\section*{Appendix: Coffee-ring mass when the contact line depins}

The ring formula for a pinned drop gives a wrong ring mass if it is used after the contact line has left its initial position. The wrong attempt below makes this slip for a model drop of TIPS-pentacene in a single solvent.

\subsection*{Model and conventions}

The drop is axisymmetric, lies on a flat impermeable substrate and is shaped by surface tension alone. Its contact angle is small, $\theta\ll1$, its density $\rho$ is constant, and it has no Marangoni flow. Evaporation is limited by quasi-steady, isothermal diffusion of vapour, with diffusivity $D$ and an excess $\Delta\rho_v$ of vapour density at the surface over that far away.

The solute is dilute and non-volatile, with a uniform initial mass concentration $c_0$. It is mixed over the depth and carried by the depth-averaged velocity $u$, without radial diffusion. It stays dissolved until it reaches the contact line, where it is fixed to the substrate without altering the shape or the evaporation of the drop. The \emph{ring} is the solute fixed at the initial contact radius $R$.

Let $a(t)$ be the contact radius, $r$ the distance from the axis and $y=1-r^2/a^2$. The height and volume of the drop are
\begin{equation}
h=\frac{a\theta}{2}\,y,\qquad V=\frac{\pi a^3\theta}{4}.
\label{eq:shape}
\end{equation}
The solution for diffusion from a disc gives the volume $j$ evaporated per unit area and time, and its integral gives the total loss:
\begin{equation}
j=\frac{2K}{\pi a\sqrt{y}},\qquad \dot V=-4Ka,\qquad K=\frac{D\,\Delta\rho_v}{\rho}.
\label{eq:evap}
\end{equation}
The initial angle and volume are $\theta_0$ and $V_0$, and the solute mass is $M=c_0V_0$. The line stays pinned at $a=R$ until $\theta$ falls to a receding angle $\theta_r$, and then recedes at that angle. We write $\epsilon=\theta_r/\theta_0$, with $0<\epsilon<1$.

The example has $R=0.5$~mm and $c_0=10$~kg/m$^3$. Its assumed parameters are $\theta_0=0.2$~rad, $\theta_r=0.08$~rad, $D=0.08$~cm$^2$/s, $\Delta\rho_v=0.05$~kg/m$^3$, $\rho=1000$~kg/m$^3$ and a density of the dry deposit $\rho_s=1100$~kg/m$^3$, so that $\epsilon=0.40$. All numerical results belong to this model and are not properties of TIPS-pentacene.

\subsection*{The wrong attempt}

\textbf{This attempt and its answer are wrong.} With $a=R$, Eq.~\eqref{eq:evap} gives a constant rate of loss, so
\begin{equation}
V=V_0\left(1-\frac{t}{t_f}\right),\qquad t_f=\frac{\pi R^2\theta_0}{16K},
\label{eq:tf}
\end{equation}
and $t_f=24.5$~s. The fraction of the solute in the ring of a pinned drop, derived below, is
\begin{equation}
f_{\rm pin}(t)=\left[1-\left(1-\frac{t}{t_f}\right)^{3/4}\right]^{4/3}.
\label{eq:pin}
\end{equation}
The attempt takes this as the ring fraction $f$ for the whole of the drying:
\begin{equation}
f(t)=f_{\rm pin}(t)\quad\text{for }0\le t\le t_f\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
It finds $f(t_f)=1$ and concludes, wrongly, that after 24.5~s all the TIPS-pentacene lies in the ring, so that a transistor channel inside the ring receives no semiconductor.

\subsection*{The symptom: more solute than was printed}

While the line is pinned, $\theta=\theta_0(1-t/t_f)$. The angle therefore reaches $\theta_r$ at
\begin{equation}
t_d=(1-\epsilon)\,t_f ,
\label{eq:td}
\end{equation}
which is 14.7~s. From then on, Eqs.~\eqref{eq:shape} and \eqref{eq:evap} with $\theta=\theta_r$ give $a\dot a=-16K/(3\pi\theta_r)=-R^2/(3\epsilon t_f)$, and hence
\begin{equation}
\frac{a^2}{R^2}=1-\frac{2(t-t_d)}{3\epsilon t_f},\qquad \frac{V}{V_0}=\epsilon\,\frac{a^3}{R^3}.
\label{eq:recede}
\end{equation}
The drop vanishes at $t_e=(1+\epsilon/2)\,t_f=29.5$~s. At $t_f$ it still has the radius $R/\sqrt3$ and the volume $\epsilon V_0/3^{3/2}$.

This remaining liquid contains solute. Conservation of liquid, and of solute at concentration $c$, reads
\begin{equation}
\partial_t h+\frac1r\,\partial_r(rhu)=-j,\qquad
\partial_t(hc)+\frac1r\,\partial_r(rhcu)=0 .
\label{eq:cons}
\end{equation}
Together these give $\partial_tc+u\,\partial_rc=cj/h>0$, so the concentration nowhere falls below $c_0$. At $t_f$ the liquid thus holds at least the fraction $\epsilon/3^{3/2}$ of the solute. Adding the ring claimed by the attempt gives a total of at least
\begin{equation}
\left(1+\frac{\epsilon}{3^{3/2}}\right)M=1.08\,M>M ,
\label{eq:budget}
\end{equation}
which violates conservation of mass. The geometry shows the same fault: the attempt lets the ring grow up to $t_f$, when a strip 0.211~mm wide and free of liquid separates it from the drop.

\subsection*{The faulty line}

The faulty line is Eq.~\eqref{eq:wrong}, whose range must end at $t_d$. Equation~\eqref{eq:pin} uses the premise $a=R$ twice: to make the volume fall linearly in time, and to count all the solute that reaches the contact line as part of the ring. Both uses fail for $t>t_d$.

The time $t_f$ is the total drying time of a drop that stays pinned to the end. Replacing it by the actual drying time $t_e$ does not repair the attempt. The final ring fraction would still be 1, and the values for $0<t\le t_d$, which were right, would become too small.

\subsection*{The mended derivation}

We leave $a(t)$ free and follow a circle that moves with the velocity $u$, labelled by its current value of $y$. By Eq.~\eqref{eq:shape} it encloses the volume $V(1-y^2)$. By Eq.~\eqref{eq:evap} the volume evaporating inside it per unit time is $4Ka(1-\sqrt y)=-\dot V(1-\sqrt y)$. No net liquid flow crosses the circle, so
\begin{equation}
\frac{d}{dt}\left[V(1-y^2)\right]=\dot V\,(1-\sqrt y),
\qquad\text{or}\qquad
\dot y=\frac{\dot V}{2V}\left(y^{-1/2}-y\right).
\label{eq:path}
\end{equation}
Multiplying by $-\tfrac32\sqrt y$ gives
\begin{equation}
\frac{d}{dt}\left(1-y^{3/2}\right)=-\frac{3\dot V}{4V}\left(1-y^{3/2}\right).
\end{equation}
With $v=V/V_0$ and the initial label $y_0$, the integral is
\begin{equation}
\left(1-y^{3/2}\right)v^{3/4}=1-y_0^{3/2}.
\label{eq:invariant}
\end{equation}
The circle that reaches the contact line, $y=0$, at the volume fraction $v$ therefore started at $y_0=(1-v^{3/4})^{2/3}$. The circles keep their order and no solute crosses them, so the solute deposited by then is that which initially lay outside this circle, $My_0^2$. The deposited fraction is
\begin{equation}
\Phi(v)=\left(1-v^{3/4}\right)^{4/3},
\label{eq:Phi}
\end{equation}
whether the line is pinned or receding.

For $t\le t_d$ we have $v=1-t/t_f$ and all deposition occurs at $R$, which proves Eq.~\eqref{eq:pin} in that range. Depinning occurs at $v=\epsilon$, and later deposits lie at $a<R$. The mended result is
\begin{equation}
f(t)=
\begin{cases}
\left[1-(1-t/t_f)^{3/4}\right]^{4/3}, & 0\le t\le t_d,\\[4pt]
\left(1-\epsilon^{3/4}\right)^{4/3}, & t\ge t_d .
\end{cases}
\label{eq:right}
\end{equation}

The rest of the solute is laid down by the receding line. Its mass per unit area $\sigma$ obeys $2\pi r\sigma=-M\,d\Phi/dr$, with $v=\epsilon(r/R)^3$ from Eq.~\eqref{eq:recede}. Thus
\begin{equation}
\sigma(r)=\frac{3M}{2\pi R^2}\,\epsilon^{3/4}\left(\frac rR\right)^{1/4}
\left[1-\epsilon^{3/4}\left(\frac rR\right)^{9/4}\right]^{1/3},
\label{eq:sigma}
\end{equation}
which is positive for $0<r<R$. Its integral over the disc is $M[1-\Phi(\epsilon)]$, so the ring and the interior deposit add up to $M$ and the mass balance is restored.

\subsection*{Size of the error}

The table gives the fractions of the solute in the example from depinning onwards. The last three columns are $\Phi(\epsilon)$, $\Phi(v)-\Phi(\epsilon)$ and $1-\Phi(v)$. The attempt regards the drop as dry at $t_f$ and keeps its value of 1 afterwards.

\begin{center}
\begin{tabular}{lcccccc}
\hline
Time & $t$ (s) & $a/R$ & Ring (wrong) & Ring & Interior & Dissolved\\
\hline
$t_d$ & 14.7 & 1 & 0.394 & 0.394 & 0 & 0.606\\
$(t_d+t_f)/2$ & 19.6 & 0.816 & 0.623 & 0.394 & 0.206 & 0.401\\
$t_f$ & 24.5 & 0.577 & 1 & 0.394 & 0.416 & 0.190\\
$t_e$ & 29.5 & 0 & 1 & 0.394 & 0.606 & 0\\
\hline
\end{tabular}
\end{center}

The final ring holds 39.4\% of the solute, so the attempt overestimates its mass by the factor $1/\Phi(\epsilon)=2.54$. The interior, which the attempt leaves bare, receives 60.6\%. Its equivalent thickness $\sigma/\rho_s$ averages 138~nm over the disc and is 139~nm at $r=R/2$.

The wrong and mended ring fractions, plotted against time for the model drop with $\epsilon=0.40$, part at $t_d=14.7$~s: the mended one stays at 0.394, while the wrong one climbs to 1 at $t_f$. The third curve is the whole deposited fraction $\Phi$, whose height above the mended curve is the interior deposit. It reaches 1 only at $t_e=29.5$~s, so between $t_d$ and $t_e$ the attempt puts more solute in the ring than has been deposited anywhere.

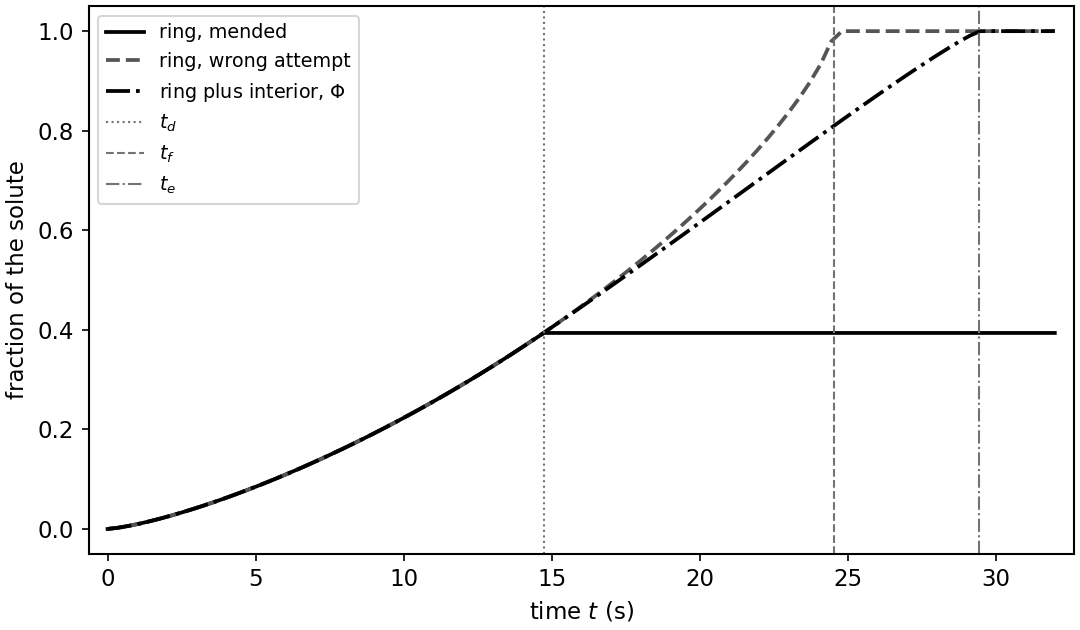

The factor $1/\Phi(\epsilon)$ is fixed by the ratio of the two angles and does not contain $R$, $K$ or $c_0$. Since $\Phi$ is decreasing and is its own inverse, a relative overestimate of the final ring mass of at most $\delta$ is equivalent to
\begin{equation}
\epsilon\le\left[1-(1+\delta)^{-3/4}\right]^{4/3}.
\end{equation}
For $\delta=0.1$ this requires $\epsilon\le0.0283$, that is, a line that stays pinned until at least $0.972\,t_f$. The model drop depins earlier, at $0.60\,t_f$.